# Unrelaxed MP2 density and its sum rules

## Premises and conventions

I work with real, canonical Hartree–Fock spin orbitals. Indices $i,j,k,l$ are occupied in the reference determinant $|\Phi\rangle$, $a,b,c,d$ are virtual, and $p,q$ are either. Sums run over every index independently, so each pair is counted in both orders. I write $p^\dagger$ and $p$ for the creation and annihilation operators of spin orbital $p$.

The Hamiltonian is split as $H=H_0+\lambda V$, with $\lambda=1$ at the end and

$$H_0=\sum_p\varepsilon_p\,p^\dagger p,\qquad H_0|\Phi\rangle=E_0|\Phi\rangle,\qquad E_0=\sum_i\varepsilon_i .$$

I assume that every virtual level lies above every occupied level, so that

$$\Delta_{ij}^{ab}=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j>0 .$$

The wavefunction is $\Psi=\Phi+\lambda\Psi_1+\lambda^2\Psi_2+\dots$ in intermediate normalisation, $\langle\Phi|\Psi_n\rangle=0$ for $n\ge1$. Doubly excited determinants are $|\Phi_{ij}^{ab}\rangle=a^\dagger b^\dagger j\,i|\Phi\rangle$, and $\langle ab||ij\rangle=\langle ab|ij\rangle-\langle ab|ji\rangle$.

## First-order wavefunction and second-order energy

The terms linear in $\lambda$ of the Schrödinger equation give

$$(H_0-E_0)|\Psi_1\rangle=-(V-\langle\Phi|V|\Phi\rangle)|\Phi\rangle .$$

I project on excited determinants. Singles drop out by Brillouin's theorem, and triples and higher drop out because $H$ has at most two-body terms. Doubles remain, with $\langle\Phi_{ij}^{ab}|V|\Phi\rangle=\langle ab||ij\rangle$, since $H_0$ is diagonal. Hence

$$|\Psi_1\rangle=\tfrac14\sum_{ijab}t_{ij}^{ab}|\Phi_{ij}^{ab}\rangle,\qquad t_{ij}^{ab}=-\frac{\langle ab||ij\rangle}{\Delta_{ij}^{ab}} .$$

The amplitudes change sign when $i,j$ or $a,b$ are exchanged. Each distinct double occurs four times in the sum, so its coefficient is $t_{ij}^{ab}$ and

$$N\equiv\langle\Psi_1|\Psi_1\rangle=\tfrac14\sum_{ijab}(t_{ij}^{ab})^2 .$$

The second-order energy is

$$E^{(2)}=\langle\Phi|V|\Psi_1\rangle=\tfrac14\sum_{ijab}\langle ab||ij\rangle\,t_{ij}^{ab}=-\tfrac14\sum_{ijab}\frac{\langle ab||ij\rangle^2}{\Delta_{ij}^{ab}} .$$

## What I call the unrelaxed density

For a one-body operator $O=p^\dagger q$, the $\lambda^2$ term of $\langle\Psi|O|\Psi\rangle/\langle\Psi|\Psi\rangle$ is

$$\langle\Psi_1|O|\Psi_1\rangle-\langle\Phi|O|\Phi\rangle N+\langle\Phi|O|\Psi_2\rangle+\langle\Psi_2|O|\Phi\rangle .$$

I define the unrelaxed correction by the part quadratic in $\Psi_1$:

$$D_{pq}=\langle\Psi_1|p^\dagger q|\Psi_1\rangle-\langle\Phi|p^\dagger q|\Phi\rangle N .$$

In the occupied–occupied and virtual–virtual blocks the omitted terms vanish: $i^\dagger j|\Phi\rangle=\delta_{ij}|\Phi\rangle$, $a^\dagger b|\Phi\rangle=0$, and $\langle\Phi|\Psi_2\rangle=0$. In the occupied–virtual block they contain the single excitations of $\Psi_2$, which this definition leaves out.

## The three blocks

**Occupied–occupied.** With $i^\dagger j=\delta_{ij}-j\,i^\dagger$, the terms $\delta_{ij}N$ cancel and

$$D_{ij}=-\langle\Psi_1|j\,i^\dagger|\Psi_1\rangle=-\langle j^\dagger\Psi_1|i^\dagger\Psi_1\rangle .$$

I need $i^\dagger|\Psi_1\rangle$. The operator $i^\dagger$ passes the two virtual creators without a net sign, and $i^\dagger|\Phi\rangle=0$, so

$$i^\dagger l\,k|\Phi\rangle=\delta_{il}\,k|\Phi\rangle-\delta_{ik}\,l|\Phi\rangle .$$

Inserting this and using the antisymmetry of $t$,

$$i^\dagger|\Psi_1\rangle=-\tfrac12\sum_{kab}t_{ik}^{ab}\,a^\dagger b^\dagger k|\Phi\rangle .$$

The states on the right have overlaps $\delta_{kk'}(\delta_{aa'}\delta_{bb'}-\delta_{ab'}\delta_{ba'})$. The two terms contribute equally, which turns the prefactor $\tfrac14$ into $\tfrac12$:

$$\boxed{D_{ij}=-\tfrac12\sum_{kab}t_{ik}^{ab}t_{jk}^{ab}}$$

**Virtual–virtual.** Here $\langle\Phi|a^\dagger b|\Phi\rangle=0$, so $D_{ab}=\langle a\Psi_1|b\Psi_1\rangle$. Because $b|\Phi\rangle=0$,

$$b\,c^\dagger d^\dagger l\,k|\Phi\rangle=\delta_{bc}\,d^\dagger l\,k|\Phi\rangle-\delta_{bd}\,c^\dagger l\,k|\Phi\rangle,$$

and therefore

$$b|\Psi_1\rangle=\tfrac12\sum_{klc}t_{kl}^{bc}\,c^\dagger l\,k|\Phi\rangle .$$

The overlaps are $\delta_{cc'}(\delta_{kk'}\delta_{ll'}-\delta_{kl'}\delta_{lk'})$, and again two equal terms arise:

$$\boxed{D_{ab}=\tfrac12\sum_{ijc}t_{ij}^{ac}t_{ij}^{bc}}$$

**Occupied–virtual.** Every determinant in $\Psi_1$ has two electrons in virtual orbitals. The operator $i^\dagger a$ lowers that number by one, so its result is orthogonal to $\Psi_1$. Also $\langle\Phi|i^\dagger a|\Phi\rangle=0$. Thus

$$\boxed{D_{ia}=D_{ai}=0}$$

## Trace rules

Setting $j=i$ or $b=a$ and summing, I compare with $N=\tfrac14\sum t^2$:

$$\sum_iD_{ii}=-\tfrac12\sum_{ikab}(t_{ik}^{ab})^2=-2N,\qquad \sum_aD_{aa}=\tfrac12\sum_{ijac}(t_{ij}^{ac})^2=+2N .$$

The total trace is zero, so the correction conserves the electron number. The number of promoted electrons is $n=2N$.

## Diagonal elements as energy derivatives

I now regard $E^{(2)}$ as a function of independent spin-orbital energies, with all integrals $\langle ab||ij\rangle$ held fixed. From the energy formula,

$$\frac{\partial E^{(2)}}{\partial\varepsilon_p}=\tfrac14\sum_{ijab}\frac{\langle ab||ij\rangle^2}{(\Delta_{ij}^{ab})^2}\frac{\partial\Delta_{ij}^{ab}}{\partial\varepsilon_p}=\tfrac14\sum_{ijab}(t_{ij}^{ab})^2\,\frac{\partial\Delta_{ij}^{ab}}{\partial\varepsilon_p} .$$

For an occupied $p=k$ the last factor is $-(\delta_{ik}+\delta_{jk})$; for a virtual $p=c$ it is $\delta_{ac}+\delta_{bc}$. In each case the two deltas give equal sums:

$$\frac{\partial E^{(2)}}{\partial\varepsilon_k}=-\tfrac12\sum_{jab}(t_{kj}^{ab})^2=D_{kk},\qquad \frac{\partial E^{(2)}}{\partial\varepsilon_c}=\tfrac12\sum_{ijb}(t_{ij}^{cb})^2=D_{cc} .$$

So $D_{pp}=\partial E^{(2)}/\partial\varepsilon_p$ for every spin orbital.

## Energy-weighted sum rule

I insert the diagonal elements and average over the equivalent labels $i,j$ and $a,b$:

$$\sum_p\varepsilon_pD_{pp}=\tfrac12\sum_{ijab}(\varepsilon_a-\varepsilon_i)(t_{ij}^{ab})^2=\tfrac14\sum_{ijab}\Delta_{ij}^{ab}(t_{ij}^{ab})^2 .$$

Since $\Delta_{ij}^{ab}t_{ij}^{ab}=-\langle ab||ij\rangle$, the right side is $-\tfrac14\sum\langle ab||ij\rangle t_{ij}^{ab}$, which gives

$$\boxed{\sum_p\varepsilon_pD_{pp}=-E^{(2)}}$$

This agrees with Euler's theorem: at fixed integrals $E^{(2)}$ is homogeneous of degree $-1$ in the orbital energies. A common shift of all $\varepsilon_p$ changes neither side, because the total trace of $D$ is zero.

A bound follows. Let $g_{\min}>0$ be the lowest virtual energy minus the highest occupied one. Then $\Delta_{ij}^{ab}\ge2g_{\min}$, so $-E^{(2)}\ge2g_{\min}N=g_{\min}n$, or

$$n\le\frac{-E^{(2)}}{g_{\min}} .$$

## Illustration: minimal-basis H₂

The model has one bonding orbital $\sigma$ and one antibonding orbital $\sigma^*$, both real. I number the spin orbitals $1=\sigma\alpha$, $2=\sigma\beta$, $3=\sigma^*\alpha$, $4=\sigma^*\beta$; the first two are occupied. The gap is $g=\varepsilon_{\sigma^*}-\varepsilon_\sigma$. The one distinct double excitation is $12\to34$. Its exchange part vanishes by spin, and for real orbitals its direct part equals the exchange integral $K=\langle\sigma\sigma^*|\sigma^*\sigma\rangle$. Thus

$$t_{12}^{34}=-\frac{K}{2g},\qquad N=\left(\frac{K}{2g}\right)^2,\qquad E^{(2)}=-\frac{K^2}{2g} .$$

The block formulas give $D_{33}=D_{44}=N$ and $D_{11}=D_{22}=-N$. Summed over spin, the antibonding occupation is

$$n_{\sigma^*}=2\left(\frac{K}{2g}\right)^2 ,$$

and the bonding occupation is $2-n_{\sigma^*}$. The weighted sum is $g\,n_{\sigma^*}=K^2/(2g)=-E^{(2)}$, so the bound above holds with equality.

For numbers I take these assumed model parameters: $\varepsilon_\sigma=$ −16 eV, $\varepsilon_{\sigma^*}=$ 18 eV and $K=$ 5 eV. They give:

| Quantity | Value |
|---|---|
| gap $g$ | 34 eV |
| amplitude $t_{12}^{34}$ | −0.0735 |
| antibonding occupation $n_{\sigma^*}$ | 0.0108 |
| bonding occupation $2-n_{\sigma^*}$ | 1.9892 |
| $E^{(2)}$ | −0.368 eV |
| $\sum_p\varepsilon_pD_{pp}$ | 0.368 eV |

The last two entries are equal and opposite, as the energy-weighted sum rule requires.

The antibonding level $\varepsilon_{\sigma^*}$ is varied in the figure, with $\varepsilon_\sigma=$ −16 eV and $K=$ 5 eV held fixed, and the weighted sum $\sum_p\varepsilon_pD_{pp}$ is plotted together with $E^{(2)}$. The two curves are mirror images about zero, and both shrink in magnitude as the gap widens.

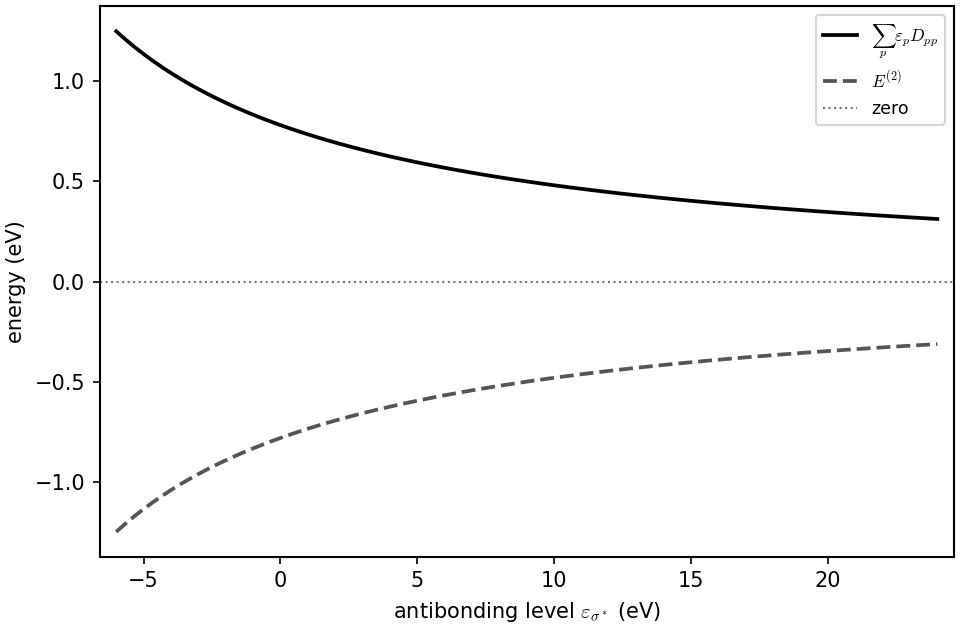

